The variational BCS state and the gap at zero temperature

1. Premises and conventions

Consider electrons in one band, in a volume Ω with periodic boundary conditions, at zero temperature. The band contains a finite number of wave vectors k, proportional to Ω. The operator c†_kσ creates an electron of wave vector k and spin σ = ↑ or ↓. The fermion relations {c_kσ, c†_k′σ′} = δ_kk′ δ_σσ′ and {c_kσ, c_k′σ′} = 0 hold. The empty state is |0⟩, the occupation operators are n_kσ = c†_kσ c_kσ, and N is their sum. The band energy ε_k is independent of spin and obeys ε_−k = ε_k. Measured from the chemical potential μ, it is ξ_k = ε_k − μ.

The two orbitals k↑ and −k↓ will be called pair k. As k runs over the band, each orbital is counted once, since k↑ belongs to pair k and k↓ to pair −k. The operators that fill and empty a pair are

b†_k = c†_k↑ c†_−k↓,   b_k = c_−k↓ c_k↑.   (1)

The derivation rests on three premises.

First, the interaction transfers electrons from one pair to another and has no other terms. This defines the reduced Hamiltonian H, and with it

K = H − μN = Σ_kσ ξ_k n_kσ + Σ_kk′ V_kk′ b†_k b_k′.   (2)

The matrix V_kk′ is real and symmetric, so that K is Hermitian. Negative elements mean attraction.

Second, the interaction connects M pairs, with M proportional to Ω, and its elements obey |V_kk′| ≤ V_max, with V_max proportional to 1/Ω. The product M V_max is then independent of the volume. Results are taken in the thermodynamic limit Ω → ∞ at fixed μ.

Third, the ground state is sought among the product states

|Ψ⟩ = Π_k (u_k + v_k b†_k)|0⟩,   |u_k|² + |v_k|² = 1.   (3)

These states superpose different electron numbers. The constraint on the electron number is therefore imposed on the mean ⟨N⟩, with μ as Lagrange multiplier, and the quantity to be minimised is ⟨K⟩. By the Rayleigh–Ritz principle, ⟨K⟩ in any normalised state is an upper bound on the lowest eigenvalue of K. The minimum over the states (3) is the best such bound that they provide.

2. Expectation values in the trial state

Operators that belong to different pairs and each contain an even number of fermion operators commute, because interchanging them takes an even number of sign changes. The order of the factors in (3) is thus immaterial, and the expectation value of a product of such operators from different pairs factorises.

Within one pair the anticommutation relations give

b_k|0⟩ = 0,   b_k b†_k|0⟩ = |0⟩,   (b†_k)² = 0.

Each pair in (3) is therefore a two-level system with the orthonormal states "empty" and "full", whose amplitudes are u_k and v_k. Each factor has norm |u_k|² + |v_k|² = 1, so that ⟨Ψ|Ψ⟩ = 1.

Multiplying a factor by a phase changes no expectation value. We use this freedom to make u_k real and non-negative, and satisfy the normalisation by writing

u_k = cos(θ_k/2),   v_k = exp(iφ_k) sin(θ_k/2),   0 ≤ θ_k ≤ π.   (4)

Both orbitals of a pair are occupied in the full state, and neither in the empty one. The operator b_k turns the full state, of amplitude v_k, into the empty state, whose amplitude is u_k. Hence

⟨n_k↑⟩ = ⟨n_−k↓⟩ = |v_k|² = (1 − cos θ_k)/2,
F_k ≡ ⟨b_k⟩ = u_k v_k = ½ exp(iφ_k) sin θ_k.   (5)

The pair amplitude F_k vanishes for a pair that is certainly empty or certainly full. Its modulus is largest, ½, when the two possibilities are equally probable.

For k ≠ k′, factorisation gives ⟨b†_k b_k′⟩ = F_k* F_k′, where the star denotes complex conjugation. For k = k′, the operator b†_k b_k projects on the full state and has the mean |v_k|². Since ξ_−k = ξ_k, a full pair has the band energy 2ξ_k, and so

⟨K⟩ = Σ_k 2ξ_k |v_k|² + Σ_(k≠k′) V_kk′ F_k* F_k′ + Σ_k V_kk |v_k|².   (6)

The modulus of the last sum is at most M V_max. By the second premise this bound does not grow with Ω, and the sum contributes nothing to the energy per unit volume in the thermodynamic limit. The function to be minimised is therefore

W = Σ_k ξ_k (1 − cos θ_k) + Σ_(k≠k′) V_kk′ F_k* F_k′.   (7)

3. Minimisation

W is a continuous function of finitely many angles, each confined to a closed interval, so it attains a minimum. At that minimum it cannot be lowered by changing the angles of one pair while all others are held fixed. We work out this necessary condition.

Pair k enters the double sum in (7) once through the first index and once through the second. Define the gap function

Δ_k = −Σ_(k′≠k) V_kk′ F_k′ = |Δ_k| exp(iχ_k),   (8)

which does not depend on θ_k or φ_k. Because V_kk′ is real and symmetric, the interaction terms that contain pair k add up to

−F_k* Δ_k − F_k Δ_k* = −|Δ_k| sin θ_k cos(φ_k − χ_k).

Denoting by W_rest all terms that do not contain pair k, we have

W = W_rest + ξ_k − ξ_k cos θ_k − |Δ_k| sin θ_k cos(φ_k − χ_k).   (9)

Since sin θ_k ≥ 0, the last term is lowest for φ_k = χ_k: the phase of v_k follows that of the gap function. If Δ_k = 0, the phase φ_k drops out of (9).

To minimise over θ_k, introduce an energy E_k and an angle α_k between 0 and π by

E_k = √(ξ_k² + |Δ_k|²),   cos α_k = ξ_k/E_k,   sin α_k = |Δ_k|/E_k.   (10)

The positive root is meant, and we take no level of the finite system to lie at μ itself, so that E_k > 0. With φ_k = χ_k, the addition theorem for the cosine turns (9) into

W = W_rest + ξ_k − E_k cos(θ_k − α_k).   (11)

The minimum lies at θ_k = α_k, where the terms containing pair k add up to ξ_k − E_k. The opposite choice, θ_k = π − α_k with φ_k = χ_k + π, gives ξ_k + E_k in (9) and is the maximum. Inserting θ_k = α_k and φ_k = χ_k into (4) and (5) yields

|v_k|² = ½ (1 − ξ_k/E_k),
u_k² = ½ (1 + ξ_k/E_k),
F_k = u_k v_k = Δ_k/(2E_k).   (12)

These relations must hold for all pairs at once, and the amplitudes F_k must reproduce the gap function through (8). The term k′ = k, which is absent from (8), would have a modulus of at most V_max/2. It vanishes as Ω → ∞, so the restriction on the sum can be lifted. Substitution of (12) into (8) then gives the zero-temperature gap equation

Δ_k = −Σ_k′ V_kk′ Δ_k′/(2E_k′).   (13)

It is nonlinear, because E_k′ contains |Δ_k′|.

One solution of (13) is Δ_k = 0 for all k. Then E_k = |ξ_k|, and (12) gives |v_k|² = 1 below μ and |v_k|² = 0 above it. This is the Fermi sea. All its pair amplitudes vanish, and its energy from (7) is

W_n = Σ_k (ξ_k − |ξ_k|).   (14)

If Δ_k is a nonzero solution, so is exp(iχ)Δ_k for any constant χ. This change multiplies every F_k by exp(iχ) and leaves the products F_k* F_k′ in (7) unaltered. The minimisation thus leaves one overall phase undetermined.

4. The square-well interaction

Two further premises allow (13) to be solved in closed form. The interaction is a constant attraction within a shell of half-width ε_D = ħω_D about the chemical potential:

V_kk′ = −V if |ξ_k| < ε_D and |ξ_k′| < ε_D,
V_kk′ = 0 otherwise,   (15)

with V > 0. In addition, the density of states is constant across this shell. We denote it by N₀ and define it for one spin direction and for the whole volume, so that N₀ dξ is the number of pairs in the interval dξ. A sum over the shell, written Σ_s, becomes N₀ times an integral over ξ from −ε_D to ε_D. The shell contains M = 2N₀ε_D pairs. Since N₀ is proportional to Ω and V to 1/Ω, the dimensionless coupling

λ = N₀V

is independent of the volume.

For k outside the shell, (13) and (15) give Δ_k = 0, and these pairs keep the occupations of the Fermi sea. For k inside the shell, the right side of (13) does not depend on k. The gap function therefore has one value Δ throughout the shell, and by (12) all pair amplitudes there share its phase. We choose the overall phase so that Δ is real and non-negative. Equation (13) becomes

Δ = V Σ_s Δ/(2E_k),   E_k = √(ξ_k² + Δ²).   (16)

For Δ > 0 we may divide by Δ. The integrand is even in ξ, so the factor ½ is cancelled by restricting the integral to positive ξ:

1 = λ ∫₀^ε_D dξ/√(ξ² + Δ²).

The substitution ξ = Δ sinh t gives dξ = Δ cosh t dt and √(ξ² + Δ²) = Δ cosh t. The integrand reduces to dt, and the integral equals the upper limit of t,

A(Δ) ≡ ∫₀^ε_D dξ/√(ξ² + Δ²) = arsinh(ε_D/Δ).   (17)

The gap equation now reads λA(Δ) = 1. The function A decreases strictly, from infinity at Δ → 0 to zero at Δ → ∞. For every λ > 0 there is consequently one and only one positive solution, Δ₀. It obeys ε_D/Δ₀ = sinh(1/λ), that is,

Δ₀ = ħω_D / sinh(1/(N₀V)).   (18)

No threshold in λ appears, because A diverges logarithmically as Δ → 0. That divergence comes from the nonzero density of states at ξ = 0.

Writing the hyperbolic sine in terms of exponentials gives

Δ₀ = 2ε_D exp(−1/λ) / [1 − exp(−2/λ)].   (19)

The weak-coupling form 2ε_D exp(−1/λ) thus falls short of Δ₀ by the fraction exp(−2/λ). As λ → 0 from above, Δ₀ vanishes faster than any power of λ, so no power series in λ represents it. Logarithmic differentiation of (18) at fixed ε_D gives the sensitivity of the gap to the coupling:

d ln Δ₀/d ln λ = (1/λ) coth(1/λ).   (20)

5. The energy and the instability of the Fermi sea

The necessary conditions have left two candidates, Δ = 0 and Δ = Δ₀. To compare them, consider the trial states whose amplitudes in the shell have the form (12) with an arbitrary positive parameter Δ, not required to solve (16). Outside the shell they coincide with the Fermi sea. This family contains Δ₀ and tends to the Fermi sea as Δ → 0.

A pair in the shell has the mean band energy ξ − ξ²/E, with E = √(ξ² + Δ²), compared with ξ − |ξ| in (14). The difference is even in ξ, and the band energy changes by

δW_band = 2N₀ ∫₀^ε_D (ξ − ξ²/E) dξ.

An antiderivative of ξ²/E is ½[ξE − Δ² arsinh(ξ/Δ)], as differentiation confirms. With the abbreviation S = √(ε_D² + Δ²), we obtain

δW_band = N₀ (ε_D² − ε_D S + Δ²A).   (21)

This is positive, since ξ²/E < ξ for ξ > 0. It is the cost of moving occupation from below μ to above it.

In the interaction part of (7), including the terms k = k′ changes the energy by at most MV/4, which is again independent of Ω. In the thermodynamic limit the double sum is therefore the square of a single sum. By (12) and (17), Σ_s F_k = N₀ΔA, and

δW_int = −V (Σ_s F_k)² = −N₀λΔ²A².   (22)

Adding (21) and (22) gives the energy relative to the Fermi sea,

δW(Δ) = N₀ [ε_D² − ε_D S + Δ²A(1 − λA)].   (23)

It tends to zero as Δ → 0, because A grows no faster than a logarithm.

To differentiate (23), use dS/dΔ = Δ/S and dA/dΔ = −ε_D/(ΔS). The band term has the derivative 2N₀Δ(A − ε_D/S), and the interaction term has the derivative −2N₀λΔA(A − ε_D/S). Since sinh A = ε_D/Δ and cosh A = S/Δ, the ratio ε_D/S equals tanh A. Therefore

d(δW)/dΔ = 2N₀Δ (A − tanh A)(1 − λA).   (24)

For A > 0 we have A > tanh A, so the sign of the derivative is that of 1 − λA. It is negative for 0 < Δ < Δ₀ and positive for Δ > Δ₀. The energy thus falls as soon as Δ departs from zero: the Fermi sea is unstable against pairing for any λ > 0. The energy is lowest at Δ₀. Since the minimum over all states (3) must be one of the two candidates, the state with Δ = Δ₀ is that minimum, up to the overall phase. It is the BCS ground state.

At Δ = Δ₀ the last term of (23) vanishes, and S = ε_D coth(1/λ). The condensation energy, defined as E_c = −δW(Δ₀), is

E_c = N₀ε_D² [coth(1/λ) − 1] = 2N₀ε_D² exp(−2/λ)/[1 − exp(−2/λ)].

Eliminating ε_D by means of (19) gives

E_c = ½ N₀Δ₀² [1 − exp(−2/λ)].   (25)

Setting A = 1/λ in (22) shows how this energy is composed:

δW_int = −N₀Δ₀²/λ,   δW_band = N₀Δ₀²/λ − E_c.   (26)

6. The electron number

By (5) and (12), the mean electron number is ⟨N⟩ = Σ_k (1 − ξ_k/E_k). It differs from that of the Fermi sea by Σ_s (sgn ξ_k − ξ_k/E_k). The summand is odd in ξ, and the density of states is constant over a symmetric shell, so the difference vanishes. The two states have the same ⟨N⟩ at the same μ, and E_c is also the difference of their values of ⟨H⟩. In both, the shell holds M electrons on average.

Each pair contributes two electrons with probability |v_k|² and none with probability u_k², independently of the other pairs. Its variance is 4|v_k|² − 4|v_k|⁴ = 4u_k²|v_k|², which by (12) equals Δ₀²/E_k² in the shell and zero outside. The variances add:

(δN)² = N₀ ∫ Δ₀² dξ/(ξ² + Δ₀²) = 2N₀Δ₀ arctan(ε_D/Δ₀),   (27)

where the integral runs from −ε_D to ε_D. Thus δN grows as √Ω while ⟨N⟩ grows as Ω, and the relative spread δN/⟨N⟩ vanishes in the thermodynamic limit.

7. The meaning of E_k and of the gap

Remove the factor of pair k from the ground state, keep all other factors unchanged, and put one electron into the orbital k↑:

|Ψ_k⟩ = c†_k↑ Π_(k′≠k) (u_k′ + v_k′ b†_k′)|0⟩.   (28)

This state is normalised. It is orthogonal to |Ψ⟩, because its electron numbers are odd and those of |Ψ⟩ are even. It is annihilated by b†_k, since k↑ is occupied, and by b_k, since −k↓ is empty. Every interaction term that contains pair k therefore has zero mean, and the energy is W_rest + ξ_k. By (11), the ground state has the energy W_rest + ξ_k − E_k. The difference is

(W_rest + ξ_k) − (W_rest + ξ_k − E_k) = E_k.   (29)

The same result holds with the electron in −k↓. So E_k is the increase of ⟨K⟩ when pair k is singly occupied.

For the square well, E_k has the lower limit Δ₀ inside the shell, reached at ξ = 0, and E_k = |ξ_k| ≥ ε_D outside it. Provided Δ₀ < ε_D, the states (28) are separated from the ground state by the gap Δ₀. Two singly occupied pairs k and k′ give a state of even electron number. Its excitation energy is E_k + E_k′, apart from the mutual interaction of the two pairs, which is at most V_max/2 and vanishes as Ω → ∞. The threshold for such states is 2Δ₀.

Equations (12), (13) and (29) rest on zero temperature, the reduced Hamiltonian (2), the product states (3) and the thermodynamic limit. Equations (16) to (27) require in addition the square well (15) and a constant density of states in the shell. They hold for any λ > 0 under these premises.

8. Numerical illustration: a model of zinc

Take a model metal for zinc, with the gap prescribed as Δ₀ = 0.12 meV. Assume a cutoff ħω_D = 25 meV and a density of states per spin and per unit volume N₀/Ω = 10 eV⁻¹ nm⁻³. These two values are assumed parameters, and the results that depend on them are those of the model, not measured properties of zinc.

The ratio ε_D/Δ₀ is 208. Solving (18) for the coupling gives

λ = 1/arsinh(ε_D/Δ₀) = 0.166.

By (19), the weak-coupling form falls short of Δ₀ by the fraction exp(−2/λ) = 5.76 × 10⁻⁶. The sensitivity (20) is 6.03. Multiplying λ by 1.1 at fixed cutoff raises the gap (18) to 0.208 meV, which is 1.73 times its former value.

Equations (10) and (12) give the following occupations, pair amplitudes and excitation energies near the chemical potential.

ξ/Δ₀ = −3:   |v|² = 0.974,   uv = 0.158,   E = 0.379 meV
ξ/Δ₀ = −1:   |v|² = 0.854,   uv = 0.354,   E = 0.170 meV
ξ/Δ₀ = 0:   |v|² = 0.500,   uv = 0.500,   E = 0.120 meV
ξ/Δ₀ = 1:   |v|² = 0.146,   uv = 0.354,   E = 0.170 meV
ξ/Δ₀ = 3:   |v|² = 0.026,   uv = 0.158,   E = 0.379 meV

The step of the Fermi sea is rounded on the energy scale Δ₀, although the temperature is zero. The condition Δ₀ < ε_D is met, so the threshold for two singly occupied pairs is 2Δ₀ = 0.24 meV.

By (26), pairing raises the band energy by 128 J/m³ and lowers the interaction energy by 139 J/m³. The net gain, from (25), is

E_c/Ω = 11.5 J/m³,

which is the fraction 0.0829 of the gain in interaction energy.

How does the energy depend on the trial parameter Δ, and how far does a slightly stronger coupling move its minimum? The figure shows δW/Ω from (23) for λ = 0.166 and for 1.1 times this coupling, with ε_D = 25 meV and N₀/Ω = 10 eV⁻¹ nm⁻³ held fixed. Both curves fall below the energy of the Fermi sea as soon as Δ departs from zero; the first reaches its minimum, −E_c/Ω, at Δ₀ = 0.12 meV, while the second has a minimum about 3.0 times as deep at 0.208 meV.

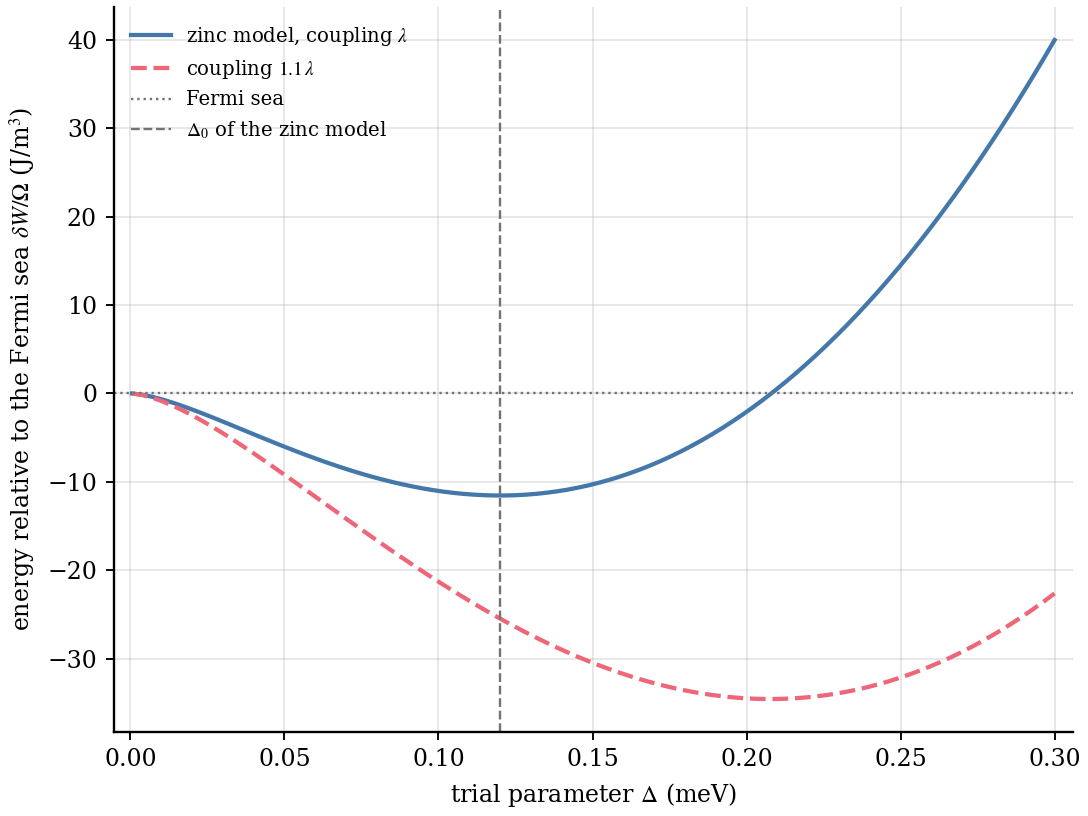

For a cube of edge 1000 nm, the shell contains M = 5.00 × 10⁸ pairs and the same mean number of electrons. The spread of the electron number from (27) is δN = 1940, or a fraction 3.88 × 10⁻⁶ of that number. The condensation energy of the cube is E_c = 72.0 eV. The diagonal sum dropped in passing from (6) to (7) is bounded by MV = 2λε_D = 8.29 meV, which is a fraction 1.15 × 10⁻⁴ of E_c.